\section*{Office hours: band bending and dead width of an etched fin}

\subsection*{The question and the model}

\textbf{Student.} My n-type GaN fin has been through Cl$_2$ and Ar cycles. Suppose the etched sidewalls carry interface states that are neutral at an upward band bending $V_0$. Why can't I set the band bending equal to $V_0$ and be done?

\textbf{Lecturer.} Because an upward-bent band in n-type material comes with a depleted layer, and that layer holds positive donor charge. If the states were neutral, nothing would balance it. The bending has to stop short of $V_0$, so that the states hold the compensating negative charge.

\textbf{Student.} Then fix the model before you calculate.

\textbf{Lecturer.} Take a long fin of width $w$ with two identical sidewalls, and let $x$ run inward from one of them. The problem is one-dimensional, and each cross-section is neutral as a whole. The permittivity is $\varepsilon$, the donors have uniform density $N$, and each donor carries charge $+q$ with $q>0$. The $c$ axis lies in the sidewall planes, so a polarization along $c$ has no component normal to them and puts no charge there. The charges are donors, mobile electrons and interface states; there are no holes.

The band bending $V_s>0$ is the upward shift of the electron energies at the sidewall relative to the neutral core, divided by $q$. The interface states have a uniform density $D$ per area and per energy. They are neutral when filled exactly up to a level $E_n$. In a flat band $E_n$ lies $qV_0$ below the Fermi level $E_F$, with $V_0>0$. Bending lifts it with the band, so at the sidewall
\begin{equation}
E_n-E_F=q(V_s-V_0).
\label{level}
\end{equation}

\textbf{Student.} My density is quoted per area and per eV. Where does that leave the factors of $q$?

\textbf{Lecturer.} With $D$ per energy, the combination that appears is $q^2D$, a capacitance per area. Since one eV is $q$ times one volt, $q^2D$ equals $q$ times your count per area and per eV, divided by one volt. The claim to be derived is
\begin{equation}
\sqrt{V_s}=\frac{\sqrt{a^2+4V_0}-a}{2},\qquad
a=\frac{\sqrt{2\varepsilon qN}}{q^2D},
\label{claim}
\end{equation}
together with the dead width, the width at and below which the fin has no neutral core:
\begin{equation}
w_d=2\sqrt{\frac{2\varepsilon V_s}{qN}}.
\label{dead}
\end{equation}

\subsection*{First route: Poisson's equation and charge balance}

\textbf{Lecturer.} Assume that the mobile electrons are absent for $0<x<W$ and that the material is neutral and field-free beyond $W$, up to the matching layer at the other sidewall. Gauss's law gives a field of magnitude
\begin{equation}
F(x)=\frac{qN}{\varepsilon}(W-x),\qquad 0<x<W.
\end{equation}
It points toward the sidewall, so electron energies rise toward the sidewall. Integrating the field gives
\begin{equation}
V_s=\int_0^W F\,dx=\frac{qNW^2}{2\varepsilon}.
\label{bend}
\end{equation}
The donor charge per sidewall area is therefore
\begin{equation}
Q_d=qNW=\sqrt{2\varepsilon qNV_s}.
\end{equation}

\textbf{Student.} The states are filled according to a Fermi function, not a sharp step. Doesn't temperature enter their charge?

\textbf{Lecturer.} Let the uniform density extend far above and below both levels, so that the integration limits may be taken as infinite. Count electrons above $E_n$ as negative charge and empty states below it as positive charge:
\begin{equation}
Q_i=-qD\left[\int_{E_n}^{\infty} f\,dE-\int_{-\infty}^{E_n}(1-f)\,dE\right].
\end{equation}
For $E_F=E_n$ the two integrals are equal, because $f(E_F+u)=1-f(E_F-u)$. The derivative of the bracket with respect to $E_F$ is $\int(-\partial f/\partial E)\,dE=1$. The bracket is thus $E_F-E_n$ at every temperature, and with (\ref{level})
\begin{equation}
Q_i=-q^2D\,(V_0-V_s).
\end{equation}

\textbf{Student.} So a bending below $V_0$ makes the states negative, as your first argument required.

\textbf{Lecturer.} Yes. Neutrality, $Q_d+Q_i=0$, reads
\begin{equation}
q^2D\,(V_0-V_s)=\sqrt{2\varepsilon qNV_s}.
\label{balance}
\end{equation}
Put $s=\sqrt{V_s}$ and divide by $q^2D$:
\begin{equation}
s^2+as-V_0=0.
\end{equation}

\textbf{Student.} A quadratic has two roots. Why do you keep the one with the plus sign?

\textbf{Lecturer.} The product of the roots is $-V_0<0$, so one root is positive and the other negative. Since $s$ is a square root of a positive voltage, it is the positive one, and that is (\ref{claim}).

\textbf{Student.} And the fin?

\textbf{Lecturer.} Suppose a neutral core is left. Each sidewall then has its own layer ending in field-free material, so the balance above applies to each, and each layer has the width $W=\sqrt{2\varepsilon V_s/(qN)}$. The core has width $w-2W$. That is positive for $w>2W$. For $w\le2W$ there is no room for a core, which contradicts the supposition. The limiting width is $2W$, which is (\ref{dead}).

\subsection*{Second route: minimum energy}

\textbf{Student.} You assumed the sharp edge of the depleted layer. I could remove the same number of electrons with a gentler profile. Why should nature choose yours?

\textbf{Lecturer.} Let us drop that assumption and find the profile by minimizing the energy at zero temperature. Start from a flat band with the interface states filled up to $E_n$. Every part of the fin is neutral and there is no field. Now move $n$ electrons per sidewall area from the adjacent half of the fin into the states. Let mobile electrons have one fixed energy apart from the electrostatic part, equal to the Fermi level of the flat band.

The first electron drops by $qV_0$. Later ones find the lower states taken: after $n'$ electrons the next free state lies $n'/D$ above $E_n$. The energy change from the levels is
\begin{equation}
U_1=\int_0^n\left(-qV_0+\frac{n'}{D}\right)dn'
=-qV_0n+\frac{n^2}{2D}.
\end{equation}

\textbf{Student.} That favours moving electrons until $n=qV_0D$. What stops them earlier?

\textbf{Lecturer.} The field energy. Let $r(x)$ be the density of electrons removed at $x$, and let $h=w/2$. The field vanishes at the mid-plane by symmetry, so Gauss's law gives
\begin{equation}
F(x)=\frac{q}{\varepsilon}R(x),\qquad R(x)=\int_x^h r\,dx'.
\end{equation}
The electron density $N-r$ cannot be negative, hence $r\le N$. Since $R(0)=n$,
\begin{equation}
R(x)=n-\int_0^x r\,dx'\ge n-Nx .
\label{bound}
\end{equation}
The field energy per area is $\int_0^h\varepsilon F^2/2\,dx$. Wherever $n-Nx$ is positive, (\ref{bound}) bounds $R^2$ from below by $(n-Nx)^2$; elsewhere $R^2\ge0$. Both bounds are reached at every $x$ by the block profile, $r=N$ up to $x=n/N$ and $r=0$ beyond. The block fits into the half-fin because $r\le N$ also implies $n\le Nh$.

\textbf{Student.} So the sharp edge is a result here. How much would my gentler profile cost?

\textbf{Lecturer.} The block has the energy
\begin{equation}
U_2=\int_0^{n/N}\frac{q^2(n-Nx)^2}{2\varepsilon}\,dx
=\frac{q^2n^3}{6\varepsilon N}.
\label{field}
\end{equation}
If you remove half of the electrons over twice the depth, $N$ is replaced by $N/2$ in this integral, and the field energy doubles. That comparison needs a half-fin at least $2n/N$ wide.

The total energy $U=U_1+U_2$ has the derivatives
\begin{equation}
U'(n)=-qV_0+\frac nD+\frac{q^2n^2}{2\varepsilon N},\qquad
U''(n)=\frac1D+\frac{q^2n}{\varepsilon N}>0 .
\label{slope}
\end{equation}

\textbf{Student.} Could electrons flow the other way, from the states into the fin?

\textbf{Lecturer.} For $n<0$ the term $-qV_0n$ is positive, $n^2/(2D)$ is positive and the field energy is not negative. The total then exceeds its value at $n=0$, whereas $U'(0)=-qV_0<0$ shows that a small positive $n$ lowers it. So $n>0$, and convexity leaves one minimum. In a wide fin it lies at $U'(n)=0$. Write $n=NW$ and multiply by $2\varepsilon/(q^2N)$:
\begin{equation}
W^2+2\lambda W-W_0^2=0,\qquad
\lambda=\frac{\varepsilon}{q^2D},\qquad
W_0^2=\frac{2\varepsilon V_0}{qN}.
\label{length}
\end{equation}
The positive root is
\begin{equation}
W=\sqrt{W_0^2+\lambda^2}-\lambda .
\label{width}
\end{equation}

\textbf{Student.} This is a formula for a width. Where is the band bending?

\textbf{Lecturer.} One more electron is taken from the edge of the block and brought to the sidewall. The work against the field is $dU_2/dn=q^2n^2/(2\varepsilon N)$, and by definition it is $qV_s$. Hence $V_s=qNW^2/(2\varepsilon)$, or $W=\sqrt{V_s}\,\sqrt{2\varepsilon/(qN)}$. Insert (\ref{width}) and use
\begin{equation}
\lambda\sqrt{\frac{qN}{2\varepsilon}}
=\frac{\sqrt{2\varepsilon qN}}{2q^2D}=\frac a2,\qquad
W_0\sqrt{\frac{qN}{2\varepsilon}}=\sqrt{V_0}.
\end{equation}
Then $\sqrt{V_s}=\sqrt{V_0+a^2/4}-a/2$, which is (\ref{claim}).

\textbf{Student.} And a narrow fin? It may run out of electrons.

\textbf{Lecturer.} That is the dead width. The half-fin can supply at most $Nh$ electrons per sidewall area. If $h\le W$, the slope $U'$ is negative for all $n<Nh$, so the energy falls until the last mobile electron has left. If $h>W$, the minimum is reached first and a neutral core of width $w-2W$ stays. The border is $w_d=2W$, as in (\ref{dead}).

\subsection*{What each route assumes}

\textbf{Student.} If both routes end in the same formula, did they use the same premises?

\textbf{Lecturer.} They share the one-dimensional geometry, uniform $\varepsilon$, $N$ and $D$, fully ionized donors, no holes, identical sidewalls and neutral cross-sections. Beyond that they differ:

\begin{itemize}
\item The charge-balance route assumes a sharp depletion edge and a common Fermi level. It admits any temperature in the filling of the states, provided that their uniform density extends far beyond $E_n$ and $E_F$ on both sides.
\item The energy route assumes zero temperature and one fixed energy for mobile electrons apart from the electrostatic part. It derives the sharp edge. It needs the uniform density from $E_n$ up to the highest filled state.
\end{itemize}

\textbf{Student.} Then show me that the formula has sensible limits.

\textbf{Lecturer.} For $D\to\infty$, $a\to0$ and $V_s\to V_0$: the bending is pinned at the neutral value. For $D\to0$, $a\to\infty$ and $V_s$ approaches $V_0^2/a^2$, which vanishes as $D^2$. Without states there is no bending.

\subsection*{Numbers for a fin before and after restoration}

\textbf{Student.} Put in GaN.

\textbf{Lecturer.} The compiled static relative permittivity is 10.4 for a field along $c$ (Ioffe Institute). Our sidewall field is perpendicular to $c$, so the model assumes an isotropic permittivity of that value. The doping $N=$ 10¹⁷ cm$^{-3}$, the neutral bending $V_0=$ 1 V and the three state densities in the table are assumed too. The results belong to this model fin.

\begin{center}
\begin{tabular}{ccc}
$D$ (cm$^{-2}$\,eV$^{-1}$) & $V_s$ (V) & $w_d$ (nm)\\
\hline
5 × 10¹³ & 0.979 & 212\\
5 × 10¹² & 0.807 & 193\\
5 × 10¹¹ & 0.155 & 84.5
\end{tabular}
\end{center}

The width $W_0$ is 107 nm. For the middle row $\lambda$ is 11.5 nm.

\textbf{Student.} Say the middle row describes my sidewall after etching, and a restoring treatment brings me to the last row with $N$ and $V_0$ unchanged. I remove nine tenths of the states. Why don't I remove nine tenths of the dead width?

\textbf{Lecturer.} Use (\ref{length}). A tenfold smaller $D$ makes $\lambda$ ten times larger. Try $W/10$ as the new width: the sum $W^2+2\lambda W$ becomes $W^2/100+2\lambda W$, which is less than $W_0^2$. The new width must therefore exceed $W/10$. With fewer states, the remaining ones are filled up to a level further above $E_n$, and this makes up for part of the loss. In the table the dead width still falls to less than half.

\textbf{Student.} My fin is 100 nm wide. Before the treatment, is its band bending the $V_s$ of the middle row?

\textbf{Lecturer.} No. The fin is narrower than that row's dead width, so it has no neutral core to refer to. With all electrons gone, the bending between mid-plane and sidewall is
\begin{equation}
V_m=\int_0^{w/2}\frac{qN}{\varepsilon}\left(\frac w2-x\right)dx
=\frac{qNw^2}{8\varepsilon},
\end{equation}
here 0.217 V. The rest of the imbalance appears as a drop of the Fermi level at the mid-plane, measured from the mobile-electron energy there. By (\ref{slope}) this drop is
\begin{equation}
-U'\!\left(\frac{Nw}{2}\right)=qV_0-\frac{Nw}{2D}-\frac{q^2Nw^2}{8\varepsilon},
\end{equation}
or 0.683 eV.

\textbf{Student.} How far must the treatment lower $D$ before a core appears?

\textbf{Lecturer.} A core needs $W<w/2$. By (\ref{length}), $\lambda=(W_0^2-W^2)/(2W)$, which grows as $W$ shrinks. For $w<2W_0$ the condition becomes
\begin{equation}
D<D_c=\frac{\varepsilon w}{q^2\left(W_0^2-w^2/4\right)} .
\end{equation}
Your fin gives $D_c=$ 6.39 × 10¹¹ cm$^{-2}$\,eV$^{-1}$. The last row lies below this value, so the restored fin has a neutral core, 15.5 nm wide.

The dead width $w_d$ is set against your fin's width of 100 nm as $D$ varies, with $N=$ 10¹⁷ cm$^{-3}$ and $V_0=$ 1 V held fixed. The two are equal at $D_c$: to the left the fin is wider than $w_d$ and keeps a neutral core, to the right it has none. At high $D$ the curve flattens, so removing states there narrows the dead width only slightly at first.

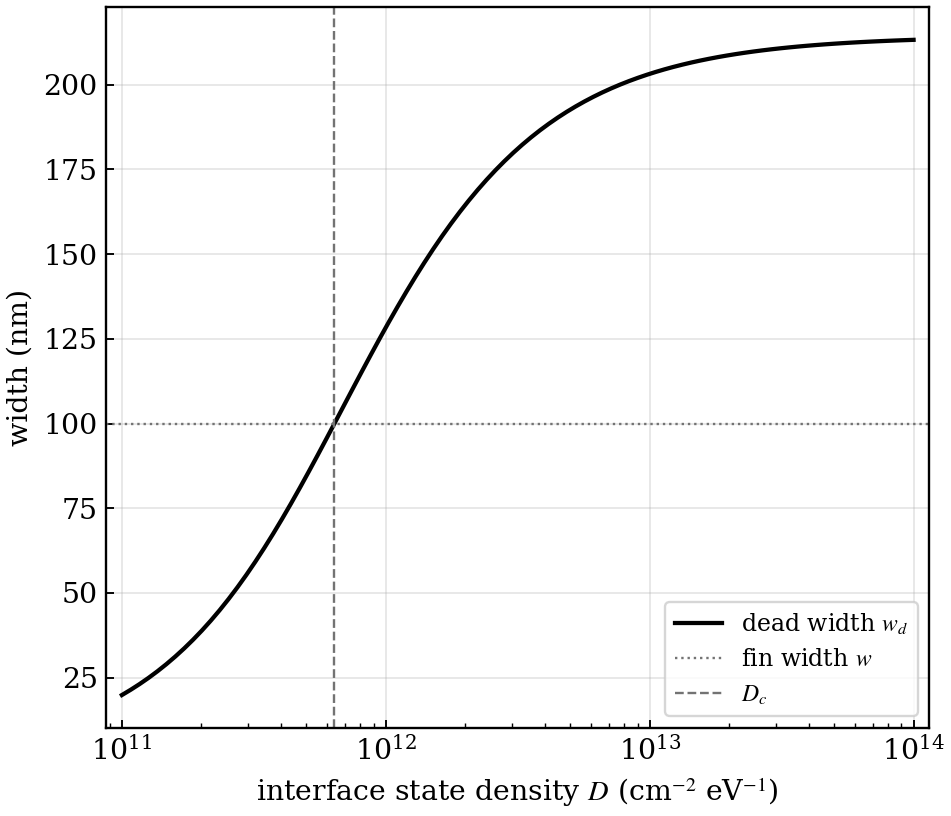

